Single-stop dead-time correction for a time-of-flight SIMS peak

A pulsed primary beam strikes a target, and the secondary ions of one mass reach the detector inside a short time window after each pulse. The detector goes blind after it registers an ion. This guide derives the mean number of ions per pulse from the number of registered counts, and then the uncertainty of that mean. At each line marked "Predict", cover the text below it and write down your answer before you read on.

Symbols and premises

Np is the number of primary pulses, and Nm is the number of counts registered in the peak over all of them. The registered fraction is f = Nm/Np. The window has width w, and the dead time is τ. The function ln is the natural logarithm, and exp is its inverse.

Premise 1 (narrow peak). All ions of the peak arrive inside the window, and w < τ.

Premise 2 (isolated peak). The detector is live when the window opens, in every pulse. No ions of other species and no noise events fall inside the window.

Premise 3 (Poisson arrivals). The number S of peak ions that reach the detector in one pulse follows a Poisson distribution with mean μ. Different pulses are independent, and μ is the same for all of them.

Premise 4 (independent detection). Each arriving ion would trigger a live detector with probability η, independently of the other ions, where 0 < η ≤ 1. An ion that would not trigger a live detector causes no blind period.

Call an ion detectable if it would trigger a live detector, and let K be the number of detectable ions in one pulse. The quantity sought is the mean of K, written λ. It is the mean count per pulse that a detector with the same η and no dead time would give. We take λ > 0.

Step 1. What one pulse can register

Predict: three detectable ions arrive in one pulse. How many counts appear, and does the answer depend on their arrival times?

Let the first detectable ion arrive at time t₁ after the window opens. The detector is live by Premise 2, so this ion is registered. A later detectable ion arrives at t₂, with t₁ ≤ t₂ ≤ w. The delay t₂ − t₁ is therefore at most w, which is less than τ. The detector is still blind, and the later ion is lost.

Some detectors restart their blind period when a lost ion strikes. This prolongs the blindness but cannot restore a lost count, so the conclusion holds for both kinds of detector.

One pulse thus gives

count = 0 if K = 0,
count = 1 if K ≥ 1.

Three ions give one count, whatever their arrival times within the window. The shape of the peak drops out of the problem, and the pulse answers a yes-or-no question: was there at least one detectable ion?

Step 2. The probability of an empty pulse

Predict: which single probability do you need in order to connect the counts with λ?

You need the probability that K = 0. If n ions reach the detector, all of them fail to be detectable with probability (1 − η)ⁿ. Averaging over the Poisson distribution of n gives

P(K = 0) = Σ exp(−μ) μⁿ (1 − η)ⁿ / n!, summed over n = 0, 1, 2, …

The sum is the exponential series with argument μ(1 − η), so

P(K = 0) = exp(−μ) exp(μ − ημ) = exp(−ημ).

Each arriving ion contributes η to the mean of K, so λ = ημ. Hence

P(K = 0) = exp(−λ).

The probability p that a pulse registers a count is the complement:

p = 1 − exp(−λ).

The efficiency η and the arrival mean μ enter through their product. The counts therefore determine λ, and they do not determine η and μ separately.

Step 3. From the fraction to the mean

Predict: replace p by the observed fraction f and solve for λ. What do you get?

The equation f = 1 − exp(−λ) gives exp(−λ) = 1 − f, and so λ = −ln(1 − f). This substitution suggests an estimate. The next lines show that it is the maximum-likelihood estimate.

The Np pulses are independent, and each registers a count with the same probability p. Therefore Nm has a binomial distribution. Apart from a term without λ, the logarithm of the probability of the observed Nm is

ℓ(λ) = Nm ln(1 − exp(−λ)) − (Np − Nm) λ.

The first term comes from the pulses with a count. The second comes from the empty pulses, each of which has probability exp(−λ).

Predict: what is the derivative of ℓ, and how many zeros does it have?

The derivative of ln(1 − exp(−λ)) is exp(−λ)/(1 − exp(−λ)), which equals 1/(exp(λ) − 1). Thus

dℓ/dλ = Nm/(exp(λ) − 1) − (Np − Nm).

Take 0 < Nm < Np. As λ rises from zero to infinity, the derivative falls steadily from plus infinity to the negative value −(Np − Nm). It has one zero, and ℓ has its maximum there. Setting the derivative to zero gives

exp(λ) − 1 = Nm/(Np − Nm),
exp(λ) = Np/(Np − Nm).

Write λ* for the solution, to keep the estimate apart from the true mean λ:

λ* = −ln(1 − Nm/Np).

Two edge cases remain. If Nm = 0, then ℓ = −Np λ, which is largest at λ = 0, and the formula gives the same value. If Nm = Np, then ℓ grows with λ without reaching a maximum, and there is no finite estimate. Every pulse has then answered "yes", which sets no upper bound on the maximum-likelihood mean.

Step 4. Reading the correction

Predict: for a small fraction f, is the leading correction proportional to f or to f²?

For 0 ≤ f < 1 the logarithm has the series

λ* = f + f²/2 + f³/3 + …

The first term is the uncorrected count per pulse, and the leading correction is f²/2. All terms are positive for f > 0, so the corrected mean exceeds the uncorrected one.

How far do the first terms of the series follow the full logarithm as the registered fraction grows? The plot shows λ* against f, together with the uncorrected value f and the two-term sum f + f²/2; no other parameter enters. The three curves merge at small f and then separate, until at f = 0.9 the full result is 2.3 ions per pulse and the two-term sum only 1.3.

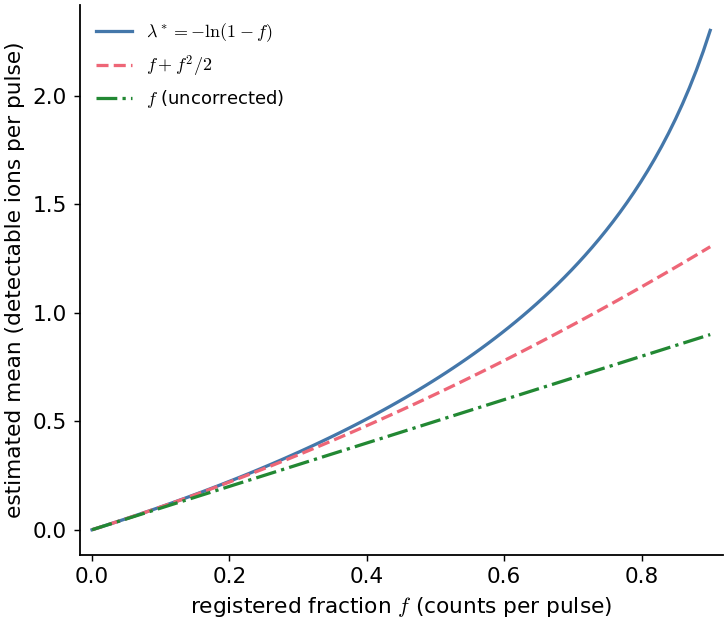

The same result can be read as a number of ions per count. A pulse contains λ detectable ions on average and gives p counts on average. The mean number of detectable ions in a pulse that registers a count is therefore

λ/p = λ/(1 − exp(−λ)).

Step 5. The scatter of the registered fraction

Predict: would you assign Nm the Poisson variance, equal to its mean?

The registered counts are not Poisson distributed, because one pulse can give at most one count. For a single pulse the count is 1 with probability p and 0 with probability 1 − p. Its variance about the mean p is

p (1 − p)² + (1 − p) p² = p(1 − p).

Variances of independent pulses add, so Nm has variance Np p(1 − p). Dividing Nm by Np divides the variance by Np²:

Var(f) = p(1 − p)/Np.

This is smaller than the Poisson value p/Np by the factor 1 − p. The dead time makes the registered counts more regular than the ions.

Step 6. Carrying the scatter through the logarithm

Predict: the scatter of f is reduced by the dead time. Does the scatter of λ* end up smaller or larger than it would be without dead time?

Write g(f) = −ln(1 − f), so that λ* = g(f) and λ = g(p). The slope is

g′(p) = 1/(1 − p).

By the central limit theorem, √Np (f − p) tends to a normal distribution with mean zero and variance p(1 − p) as Np grows at fixed λ. The function g is differentiable at p because p < 1. The deviation λ* − λ therefore equals g′(p)(f − p) plus a remainder that vanishes faster than f − p. After multiplication by √Np the remainder tends to zero in probability. So √Np (λ* − λ) tends to a normal distribution with mean zero and variance

g′(p)² p(1 − p) = p/(1 − p).

Now insert p = 1 − exp(−λ) and 1 − p = exp(−λ):

p/(1 − p) = (1 − exp(−λ)) exp(λ) = exp(λ) − 1.

The large-sample variance of the estimate is therefore

σ² = (exp(λ) − 1)/Np.

The word "large-sample" has a definite meaning here. The outcome Nm = Np has the nonzero probability p to the power Np, and λ* is then infinite, so the plain variance of λ* over all outcomes is not finite. The probability of that outcome tends to zero as Np grows, and σ² is the variance of the limiting normal distribution.

To answer the prediction, compare with a detector without dead time. It would record K itself. Independent thinning of a Poisson number gives a Poisson number, so K has variance λ, and the mean of K over Np pulses has variance λ/Np. The series exp(λ) − 1 = λ + λ²/2 + … shows that exp(λ) − 1 > λ. The estimate scatters more than a dead-time-free mean would, and its variance is larger by the factor

(exp(λ) − 1)/λ.

The slope of the logarithm has more than undone the regularity found in Step 5.

Step 7. A second route to the variance

Predict: the Fisher information measures how sharply one pulse constrains λ. What must it equal if Step 6 is right?

For a yes-or-no outcome with probability p(λ), the Fisher information per pulse is (dp/dλ)²/(p(1 − p)). With dp/dλ = exp(−λ) this becomes

exp(−2λ)/[(1 − exp(−λ)) exp(−λ)] = 1/(exp(λ) − 1).

Its inverse, divided by Np, is the large-sample variance of a maximum-likelihood estimate under the usual regularity conditions, which this smooth one-parameter model meets for λ > 0. The result is (exp(λ) − 1)/Np again.

Step 8. The uncertainty from the data, and the curvature term

Predict: λ is unknown, so how do you evaluate σ?

Replace λ by λ*. Since f tends to p in probability, λ* tends to λ, and the ratio of the estimated variance to σ² tends to 1. The maximum condition of Step 3 gives exp(λ*) − 1 = Nm/(Np − Nm), so the estimated standard error is

s = √[Nm/(Np (Np − Nm))], for 0 < Nm < Np.

The linear step in Step 6 left out the curvature of g. The second derivative is g″(p) = 1/(1 − p)², and the quadratic term of the expansion is ½ g″(p)(f − p)². Its mean is

½ · p(1 − p)/[(1 − p)² Np] = (exp(λ) − 1)/(2Np) = σ²/2.

This term is positive, and its mean divided by σ is σ/2. It thus shrinks relative to the standard error as Np grows.

Step 9. Why the mean must be the same for all pulses

Predict: half of the pulses strike a region with mean m + d, and half strike a region with mean m − d, where 0 < d < m. If all counts are pooled before the correction, does the result tend to m?

The average probability of an empty pulse is

½ exp(−m − d) + ½ exp(−m + d) = exp(−m) cosh d.

For many pulses, 1 − f tends to this value. The pooled estimate tends to

λ*(pooled) = m − ln(cosh d).

Since cosh d > 1 for d > 0, the pooled result is too low. If each region is corrected separately, the two estimates tend to m + d and m − d, and their average tends to m. The correction comes first and the averaging second.

Numerical illustration: Ga⁺ from GaAs

Consider a peak of one Ga⁺ isotope from a uniform GaAs target. In this exercise, 100000 pulses give 30000 registered counts. The fraction is f = 0.30 counts per pulse. The model has an assumed peak window of 5 ns and an assumed dead time of 50 ns, so w < τ. Premises 2 to 4 are taken to hold.

Predict: will the corrected mean be above or below the registered fraction, and which count in the formula for s represents the empty pulses?

The corrected mean lies above f, by Step 4, and the empty pulses are Np − Nm. The estimate is

λ* = −ln(1 − 0.30) = 0.3567 detectable ions per pulse.

The standard error is

s = √[Nm/(Np (Np − Nm))] = 0.0021 ions per pulse.

The result is λ = 0.3567 ± 0.0021 detectable ions per pulse, where the stated uncertainty is one standard error.

Over all the pulses, the estimated mean number of detectable ions is Np λ* = 35667, with a standard error of 207. The registered counts fall short of it by 5667. Each registered count stands for λ*/f = 1.189 detectable ions on average.

The difference between λ* and the uncorrected fraction is 27.4 standard errors. The mean curvature term of Step 8, evaluated at λ*, is 0.0010 of a standard error. The variance is 1.20 times that of a dead-time-free mean with the same λ and the same number of pulses.